**Radius of a phase-change mark written by a Gaussian pulse**

A single laser pulse with a Gaussian cross-section switches a phase-change film inside a circle. The radius of this circle follows from the beam profile together with a local switching condition. The derivation first turns that condition into a threshold fluence, then locates the circle on which the pulse just supplies it, and finally tests the assumption of local heating against lateral heat flow.

**1. Premises and conventions**

The film is flat, laterally uniform and wide compared with the beam, so that integrals over its surface may be extended to infinity. Its thickness is d. The distance from the beam axis, measured in the film plane, is r. The beam arrives at normal incidence.

(a) Beam. The incident intensity is

I(r,t) = I₀(t) exp(−2r²/w²).

The length w is the 1/e² intensity radius: at r = w the intensity is e⁻² times its value on the axis. The profile keeps its width throughout the pulse. The pulse energy E is the total energy incident on the film.

(b) Absorption. A fixed fraction A of the incident energy is absorbed, and it is deposited uniformly through the thickness d.

(c) Local heating. Until the switching condition has been decided, the energy absorbed at a point stays there. Heat flow along the film and loss through its two faces are both set aside.

(d) Switching. A point of the film is switched if its absorbed energy per volume, h, reaches a fixed value h_th. The switched state then persists. The film is in one uniform initial state before the pulse, and no second threshold at higher energy density is crossed.

The switched region is called the mark, and its radius is r_m.

**2. Fluence of the pulse**

The fluence F is the incident energy per area. Integrating the intensity over time gives

F(r) = ∫ I(r,t) dt = F₀ exp(−2r²/w²),  F₀ = ∫ I₀(t) dt.

The spatial factor leaves the time integral because w is constant during the pulse. The peak fluence F₀ is fixed by the pulse energy:

E = ∫₀^∞ F(r) 2πr dr = 2πF₀ ∫₀^∞ r exp(−2r²/w²) dr.

Substitute v = 2r²/w², so that r dr = (w²/4) dv. Then

E = 2πF₀ (w²/4) ∫₀^∞ exp(−v) dv = πw²F₀/2.

Hence

F₀ = 2E/(πw²).  (1)

The peak fluence is thus twice the value obtained by dividing the pulse energy by the area πw².

**3. From local heating to a threshold fluence**

Consider a small area a of the film at distance r. It receives the energy aF(r) and absorbs AaF(r). By premises (b) and (c), this energy stays in the volume ad. The energy density after the pulse is therefore

h(r) = A F(r)/d.  (2)

During the pulse h rises monotonically to this value, since energy is added and none leaves. The final value therefore decides whether the threshold is reached. The condition h(r) ≥ h_th becomes

F(r) ≥ F_th,  F_th = h_th d/A.  (3)

The threshold fluence contains neither r nor E. It is the same at every point of the film and for every pulse energy.

The existence of such a threshold needs less than a constant absorbed fraction. Let the absorbed energy per area be G(F), a continuous and strictly increasing function with G(0) = 0 that reaches the value h_th d. Then G(F) ≥ h_th d is equivalent to F ≥ F_th, where F_th is the unique solution of G(F_th) = h_th d. The steps of the next section remain unchanged, and the value of F_th alone is different.

**4. The mark radius**

The fluence falls monotonically with r. If F₀ < F_th, no point is switched. If F₀ ≥ F_th, the switched points form a disc whose edge satisfies

F₀ exp(−2r_m²/w²) = F_th.

Divide by F₀ and take the natural logarithm:

−2r_m²/w² = ln(F_th/F₀).

Multiplication by −w²/2 gives

r_m² = (w²/2) ln(F₀/F_th).

The threshold energy E_th is the pulse energy at which the peak fluence equals F_th. From equation (1),

E_th = πw²F_th/2.  (4)

At fixed w, equation (1) makes F₀ proportional to E, so F₀/F_th = E/E_th. The result is

r_m = w √[½ ln(E/E_th)],  E ≥ E_th.  (5)

At E = E_th the mark shrinks to the point on the axis. The squared radius is

r_m² = (w²/2) ln(E/E_th).  (6)

**5. Reading the straight line**

Choose any fixed reference energy E_ref and write equation (6) as

r_m² = (w²/2) ln(E/E_ref) − (w²/2) ln(E_th/E_ref).

Plotted against ln(E/E_ref), the squared radius is a straight line of slope w²/2. It meets r_m² = 0 at E = E_th. The slope contains the beam radius but no film property. The film enters through the intercept.

Two marks with radii r₁ and r₂, written with the same beam at energies E₁ and E₂, determine both constants. Subtracting equation (6) for the first mark from that for the second eliminates E_th:

r₂² − r₁² = (w²/2) ln(E₂/E₁),

w² = 2(r₂² − r₁²)/ln(E₂/E₁).  (7)

Equation (6) for the first mark then gives

E_th = E₁ exp(−2r₁²/w²).  (8)

The numerical factor in the slope depends on the conventions chosen:

- For the mark diameter D_m = 2r_m, equation (6) becomes D_m² = 2w² ln(E/E_th), with slope 2w².
- For a beam radius b defined by an intensity of 1/e, the profile is exp(−r²/b²). Comparison with premise (a) gives w² = 2b², and the slope of r_m² is b².
- For decimal logarithms, ln(E/E_th) = ln(10) log₁₀(E/E_th), and the slope of r_m² is (w²/2) ln(10).

**6. Consequences for programming**

*Energy outside the mark.* The part of the pulse that lands beyond the edge carries the energy

∫_{r_m}^∞ F(r) 2πr dr = E exp(−2r_m²/w²) = E_th.  (9)

The last step uses equation (6). Whatever the pulse energy above threshold, an amount E_th falls outside the mark, and E − E_th falls inside.

*Sensitivity to pulse energy.* Differentiate equation (6) at fixed w and E_th:

2r_m dr_m = (w²/2) dE/E.

Divide by 2r_m² and insert equation (6) on the right:

dr_m/r_m = [1/(2 ln(E/E_th))] dE/E.  (10)

The factor in brackets diverges as E approaches E_th from above and falls as E increases. A given small relative error in energy therefore causes a larger relative error in radius near threshold.

*Area per pulse energy.* With x = E/E_th, the ratio of mark area to pulse energy is

πr_m²/E = [πw²/(2E_th)] (ln x)/x.

The derivative of (ln x)/x is (1 − ln x)/x². It is positive for x < e and negative for x > e. The area written per unit of pulse energy is therefore largest at E = eE_th, where equation (5) gives r_m = w/√2.

**7. A test of local heating**

Now relax one part of premise (c) and let heat flow along the film, while its faces remain insulated. Let the energy density obey the linear diffusion equation with constant diffusivity D:

∂h/∂t = D (1/r) ∂/∂r (r ∂h/∂r).

First take energy deposited instantaneously at t = 0. The solution that starts from the profile of equation (2) is

h(r,t) = [2AE/(πd)] (1/s) exp(−2r²/s),  s = w² + 8Dt.  (11)

To verify it, differentiate. Since ds/dt = 8D, the time derivative is

∂h/∂t = 8D h (−1/s + 2r²/s²).

For the spatial side, ∂h/∂r = −(4r/s)h, and therefore

(1/r) ∂/∂r (r ∂h/∂r) = h (−8/s + 16r²/s²).

Multiplication by D reproduces the time derivative. At t = 0, s = w², and equation (11) reduces to equation (2) with F₀ from equation (1).

The sign of ∂h/∂t is the sign of 2r² − s. Two regions follow.

- For r² ≤ w²/2, the inequality s ≥ w² ≥ 2r² holds at all times t ≥ 0. The energy density does not rise after deposition, so its highest value is the local one.
- For r² > w²/2, the energy density first rises and reaches its maximum when s = 2r².

In the second region the maximum is

h_max(r) = [2AE/(πd)] /(2er²).

Equations (3) and (4) give h_th = 2AE_th/(πdw²), so that

h_max(r)/h_th = (E/E_th) w²/(2er²).

If E ≤ eE_th, this ratio is at most w²/(2r²), which is less than 1 in the second region. No point there is switched by heat arriving later. In the first region the initial energy density decides. Within this diffusion model, equation (5) therefore holds unchanged for instantaneous deposition and E_th ≤ E ≤ eE_th.

A pulse of finite duration τ can be divided into short slices, each of which spreads according to equation (11) from its own moment of arrival. Define

δ = 8Dτ/w².

At the end of the pulse every slice has w² ≤ s ≤ w²(1 + δ). Relative to a slice on the axis at its arrival, its contribution at r is

(w²/s) exp(−2r²/s) ≥ exp(−2r²/w²)/(1 + δ),

because exp(−2r²/s) does not decrease when s grows, while w²/s is at least 1/(1 + δ). Summed over the slices, the energy density at the end of the pulse is at least the local value divided by 1 + δ. Every point whose local value reaches (1 + δ)h_th is therefore switched.

The bounds from above also add over the slices. For E ≤ eE_th, no point outside the local mark is switched. For E between (1 + δ)E_th and eE_th, the squared radius thus lies in the interval

(w²/2) ln{E/[(1 + δ)E_th]} ≤ r_m² ≤ (w²/2) ln(E/E_th).  (12)

Lateral diffusion lowers the squared radius by at most (w²/2) ln(1 + δ).

**8. Numerical illustration: picosecond writing of a GeTe film**

Take a model film that stands for a GeTe layer of thickness d = 30 nm. The pulse lasts τ = 10 ps, and its 1/e² intensity radius is w = 1000 nm. The film parameters are assumed: an absorbed fraction A = 0.4, a switching energy density h_th = 2000 J/cm³ and a thermal diffusivity D = 0.01 cm²/s. The results below belong to this model.

Equation (3) gives the threshold fluence

F_th = h_th d/A = 15 mJ/cm².

Equation (4) gives the threshold energy

E_th = πw²F_th/2 = 236 pJ.

Two pulses are applied to separate, unswitched places, with energies E₁ = 300 pJ and E₂ = 600 pJ. Both exceed E_th and lie below eE_th = 640 pJ, as the bound of Section 7 requires. Equations (1), (5) and (10) give the following values, where the last column is the relative change of radius, to first order, for a change of 1 % in pulse energy.

| Pulse energy (pJ) | Peak fluence (mJ/cm²) | ln(E/E_th) | Mark radius (nm) | Change of radius (%) |
|---|---|---|---|---|
| 300 | 19.1 | 0.242 | 348 | 2.07 |
| 600 | 38.2 | 0.935 | 684 | 0.535 |

The squared radii differ by 3.47 × 10⁵ nm². Division by ln(E₂/E₁) = 0.693 gives the slope 5.00 × 10⁵ nm², which equals w²/2.

Equation (5), the step from pulse energy to mark radius, is plotted for the model film with w = 1000 nm and F_th = 15 mJ/cm² held fixed. The radius rises steeply from zero at E_th and then more and more slowly, so the same small change in energy moves the edge of the mark further at E₁ than at E₂.

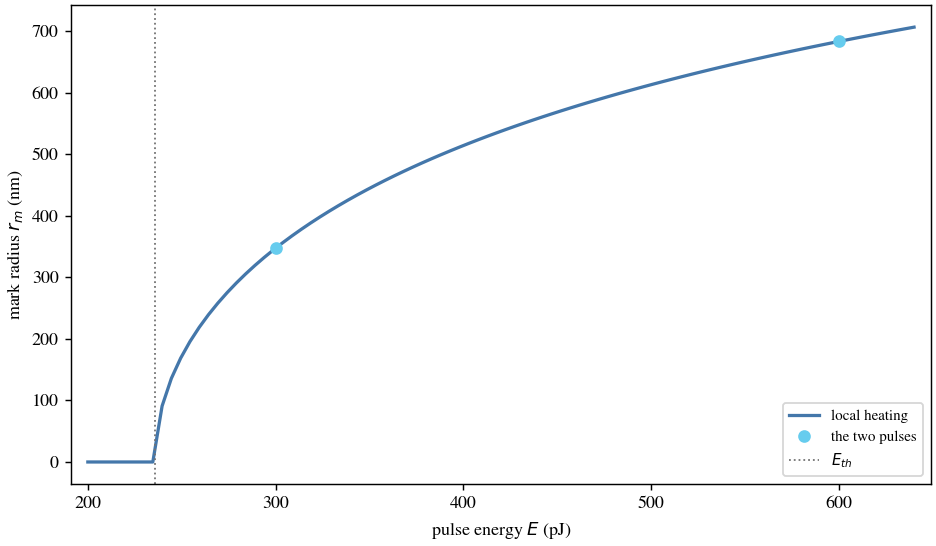

For the lateral heat flow, δ = 8Dτ/w² = 8.00 × 10⁻⁵. By equation (12), diffusion reduces the radius of the smaller mark by at most 0.058 nm. The model marks written by the two pulses thus have radii of 348 nm and 684 nm.